# Band offset at an AlN/GaN junction with a screened interface dipole

**The result.** All levels are electron energies, counted positive upwards, and $e>0$ is the elementary charge. Material A is GaN and material B is AlN. In each material the conduction edge lies at depth $X$ (the affinity) and the charge neutrality level at depth $P$ below the vacuum level of that material. With a linear interface dipole,

$$E_{cB}-E_{cA}=(X_A-P_A)-(X_B-P_B)+S\,(P_A-P_B),\qquad S=\frac{1}{1+e^2Nw/\varepsilon}.$$

Here $w$ is the width of the dipole layer and $\varepsilon$ its permittivity. $N$ is the number of electrons transferred per area and per unit of energy by which the two neutrality levels still differ after the transfer. The comments below take the formula piece by piece.

## Beside "depth below vacuum"

Let $V_A$ and $V_B$ be the vacuum levels to which the depths of the two materials refer. Then in each material

$$E_c=V-X,\qquad E_P=V-P,\qquad E_v=V-X-E_g,$$

with $E_g$ the band gap. The interface dipole shifts one reference against the other by $\Delta=V_B-V_A$. Two differences follow:

$$E_{cB}-E_{cA}=X_A-X_B+\Delta,\qquad M\equiv E_{PB}-E_{PA}=P_A-P_B+\Delta .$$

Subtracting the second from the first removes $\Delta$:

$$E_{cB}-E_{cA}=(X_A-P_A)-(X_B-P_B)+M .$$

This line holds for any dipole. The linear model supplies the remaining piece, $M=S(P_A-P_B)$.

A neutrality level can also be stated as a height $h$ above the valence edge, $h=E_P-E_v$. The three level equations give the conversion

$$P=X+E_g-h .$$

Depth and height run in opposite directions and start from different zeros.

## Beside "AlN/GaN": the data

The gaps and static dielectric constants are compiled values. The other entries are assumed parameters of a model junction, so the offsets below belong to the model.

| Quantity | GaN (A) | AlN (B) | Origin |
|---|---|---|---|
| $E_g$ in eV | 3.44 | 6.015 | Wing 2021; Feneberg 2010 |
| static dielectric constant along $c$ | 10.4 | 9.21 | Ioffe Institute; Feneberg 2013 |
| $X$ in eV | 4.0 | 1.5 | assumed |
| $h$ in eV | 2.3 | 2.9 | assumed |
| gap states per cm² and eV | 6 × 10¹⁴ | 3 × 10¹⁴ | assumed |

The dipole width is an assumed 0.3 nm, and the junction normal is taken along $c$. These data give $S=$ 0.474; the comments on $N$ and $\varepsilon$ derive the steps to this number. The wrong and the mended calculation use the same $S$.

## A wrong attempt

**This attempt contains an error, and its final number is wrong.**

For GaN, the height is converted to a depth:

$$P_A=X_A+E_{gA}-h_A ,$$

which is 5.140 eV. For AlN, the tabulated neutrality level is entered directly:

$$P_B=h_B ,$$

which is 2.9 eV. The difference $P_A-P_B$ then comes out as 2.240 eV. Insertion into the offset formula gives

$E_{cB}-E_{cA}=$ 1.321 eV **(wrong)**.

Subtracting the gap difference $E_{gB}-E_{gA}$ gives a valence offset $E_{vB}-E_{vA}$ of -1.254 eV **(wrong)**. The conduction edge of AlN lies above that of GaN and its valence edge below. The mended calculation gives the same two signs, so the signs do not reveal the error.

## The symptom

**The number leaves its permitted interval.** The offset formula is linear in $S$, and $0<S<1$ for positive $N$, $w$ and $\varepsilon$. The offset must therefore lie between its values at the two ends.

At $S=1$ it is $X_A-X_B$, or 2.500 eV. At $S=0$ the neutrality levels coincide. Each conduction edge then lies $E_g-h$ above the common level, so the offset is

$$(E_{gB}-h_B)-(E_{gA}-h_A),$$

or 1.975 eV. This end needs no depth below vacuum, so it tests the depths independently. The attempted answer of 1.321 eV lies below both ends.

**A uniform crystal acquires a step.** Put AlN on both sides, keep the value of $S$, and treat the left side as A and the right side as B in the attempt. The left side receives the depth $P_B$ and the right side the height $h_B$. The formula returns

$$(X_B-P_B)-(X_B-h_B)+S(P_B-h_B)=(1-S)(h_B-P_B),$$

which is -0.903 eV. Two identical materials have identical levels and no transfer, so the offset must be zero.

**Why the affinity limit misses it.** At $S=1$ both neutrality depths cancel from the formula. A false $P_B$ then leaves the result $X_A-X_B$ unchanged. A check made at $S=1$ alone passes.

## The faulty line

The faulty line is

$$P_B=h_B .$$

Its left side is measured downwards from vacuum and its right side upwards from the valence edge. The line for AlN must have the same form as the line for GaN:

$$P_B=X_B+E_{gB}-h_B ,$$

which is 4.615 eV. The true difference $P_A-P_B$ is 0.525 eV.

## The mended derivation

### Beside "$N$": two sets of gap states

Let the gap states of A and B have constant densities $N_A$ and $N_B$ per area and energy. Each set is neutral when filled up to its own neutrality level. In the junction both are filled up to a common level $\mu$, and together they carry no net charge. The model leaves out polarisation charge and outside fields at this stage.

The excess of electrons per area on side A is $n=N_A(\mu-E_{PA})$. Joint neutrality requires the same deficit on side B, $n=N_B(E_{PB}-\mu)$. Dividing each equation by its density and adding gives

$$n\left(\frac1{N_A}+\frac1{N_B}\right)=E_{PB}-E_{PA}=M .$$

Hence $n=NM$ with

$$N=\frac{N_AN_B}{N_A+N_B}.$$

The $N$ in $S$ is this combination, and not the sum of the two densities. For equal densities it is half the density of one side. The data give 2.00 × 10¹⁴ per cm² and eV.

### Beside "$w/\varepsilon$": two dielectrics in one layer

Place the charge $-en$ per area on a plane in A and $+en$ on a plane in B, a distance $w$ apart, with the material boundary halfway between. Each half is assigned the static permittivity of its bulk material, $\varepsilon_A$ or $\varepsilon_B$. Between the planes the displacement has magnitude $en$ and points from B to A.

The electrostatic potential therefore rises from A to B by

$$en\,\frac w2\left(\frac1{\varepsilon_A}+\frac1{\varepsilon_B}\right)=\frac{enw}{\varepsilon},\qquad \varepsilon=\frac{2\varepsilon_A\varepsilon_B}{\varepsilon_A+\varepsilon_B}.$$

The single $\varepsilon$ in $S$ is the harmonic mean of the two permittivities. Here $\varepsilon/\varepsilon_0$ is 9.77.

### Beside the sign of the dipole

An electron has charge $-e$, so its energy falls where the potential rises. The reference of B moves down relative to A:

$$\Delta=-\frac{e^2nw}{\varepsilon}=-\frac{e^2Nw}{\varepsilon}\,M .$$

For $M>0$ the neutrality level of B is the higher one. Electrons pass from B to A, B becomes positive, and its levels move down. The dipole thus reduces the difference that drives the transfer.

### Beside "$S$": closing the loop

The transfer is driven by the difference $M$ that remains after the shift. Inserting $\Delta$ into $M=P_A-P_B+\Delta$ gives

$$M=P_A-P_B-\frac{e^2Nw}{\varepsilon}M ,$$

and hence

$$M=\frac{P_A-P_B}{1+e^2Nw/\varepsilon}=S(P_A-P_B).$$

Together with the dipole-free line of the first comment, this is the stated offset formula. The data give $e^2Nw/\varepsilon=$ 1.111 and the quoted $S=$ 0.474.

### The mended numbers

| Quantity | Value |
|---|---|
| remaining difference $M$ | 0.249 eV |
| electrons transferred from AlN to GaN | 4.97 × 10¹³ per cm² |
| shift $\Delta$ of the AlN reference | -0.276 eV |
| conduction offset $E_{cB}-E_{cA}$ | **2.224 eV** |
| valence offset $E_{vB}-E_{vA}$ | -0.351 eV |

The conduction offset now lies between the two ends found above. The common level $\mu$ lies $h_A+n/N_A$ above the valence edge of GaN, which is 2.383 eV. It lies $h_B-n/N_B$ above that of AlN, which is 2.734 eV. Both heights fall inside the respective gaps, as the filling of gap states requires.

### A second route through the energy

Start from two neutral sides and move $n$ electrons per area from B to A. Between the two neutrality levels each electron gains $P_A-P_B$. Filling states above the level in A costs

$$\int_0^{n/N_A}N_A\,x\,dx=\frac{n^2}{2N_A},$$

and emptying states below the level in B costs $n^2/(2N_B)$. The field in the layer stores $e^2n^2w/(2\varepsilon)$. The total energy per area is

$$U(n)=\frac{n^2}{2N}-n(P_A-P_B)+\frac{e^2w}{2\varepsilon}n^2 .$$

Its second derivative is positive, so the stationary point is the minimum. Setting $dU/dn=0$ gives

$$n=\frac{N(P_A-P_B)}{1+e^2Nw/\varepsilon}=NS(P_A-P_B).$$

This agrees with $n=NM$ and confirms both the sign of the dipole and the combination $N$.

## The size of the error

The terms of the offset formula that contain $P_B$ add up to $(1-S)P_B$. Replacing $P_B$ by $h_B$ therefore changes the offset by

$$\delta=(1-S)(h_B-P_B)=(1-S)(2h_B-X_B-E_{gB}).$$

For the junction above, $\delta=$ -0.903 eV. Its magnitude is 41 percent of the mended offset. The same expression appeared as the false step inside uniform AlN, so that test measures the error as well as detecting it.

| $S$ | mended offset in eV | offset with the slip in eV | $\delta$ in eV |
|---|---|---|---|
| 0 | 1.975 | 0.260 | -1.715 |
| 0.474 | 2.224 | 1.321 | -0.903 |
| 1 | 2.500 | 2.500 | 0 |

At fixed levels the magnitude of $\delta$ grows with $e^2Nw/\varepsilon$, because $1-S$ does. Strong screening thus makes the choice of zero matter more.

The line with the slip starts far below the mended one and meets it only at $S=1$. Both show the conduction offset against $S$, with the affinities, gaps and neutrality heights of the model junction held fixed. Above $S=$ 0.77 the false offset lies inside the permitted interval, so there the interval test no longer reveals the error.

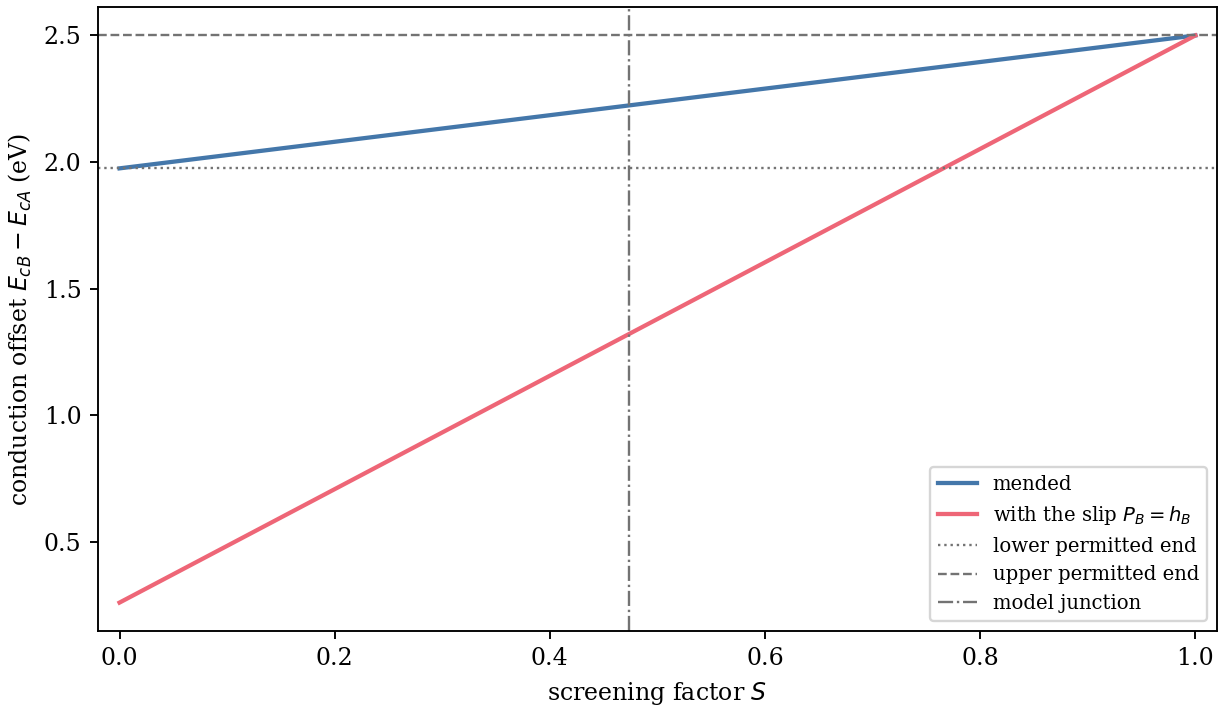

## Beside "what if both levels are heights?"

Entering $h_A$ for $P_A$, with $P_B$ correct, changes the offset by $-(1-S)(h_A-P_A)$, or 1.495 eV. The formula is linear in the depths, so entering both heights gives the sum of the two errors:

$$(1-S)\left[(P_A-P_B)-(h_A-h_B)\right],$$

or 0.592 eV. For identical materials this sum vanishes. The uniform-crystal test therefore catches the mixed zeros but passes the double replacement. The check at $S=0$ catches both here, since neither error vanishes at that end.

Heights can be used correctly if the formula is rewritten for them. Inserting $P=X+E_g-h$ on both sides and subtracting the gap difference gives

$$E_{vB}-E_{vA}=h_A-h_B+S(P_A-P_B).$$

The heights fix the first part. The depths remain in the second, because the unscreened difference is defined relative to vacuum.

## Beside "vacuum": a changed surface dipole

Suppose a different surface dipole increases both depths of B by the same amount $d$. The formula then changes by $-Sd$. At $S=0$ the change vanishes, since aligned neutrality levels need no vacuum reference. At $S=1$ it is the full $-d$.

With the slip, $X_B$ increases by $d$ while $h_B$ stays fixed, and the offset changes by $-d$ at every $S$. A dependence on the surface dipole that persists at $S=0$ is a further sign of mixed zeros.

## Beside "polarisation"

Let fixed charges, such as polarisation charge, add an energy step $u$ of B relative to A across the width $w$. The gap states are still taken as jointly neutral. The closing equation becomes

$$M=P_A-P_B+u-\frac{e^2Nw}{\varepsilon}M ,$$

so $M=S(P_A-P_B+u)$. The band offset between the two planes changes by $Su$. The gap states thus screen the added step by the same factor $S$ as the original difference of the neutrality levels.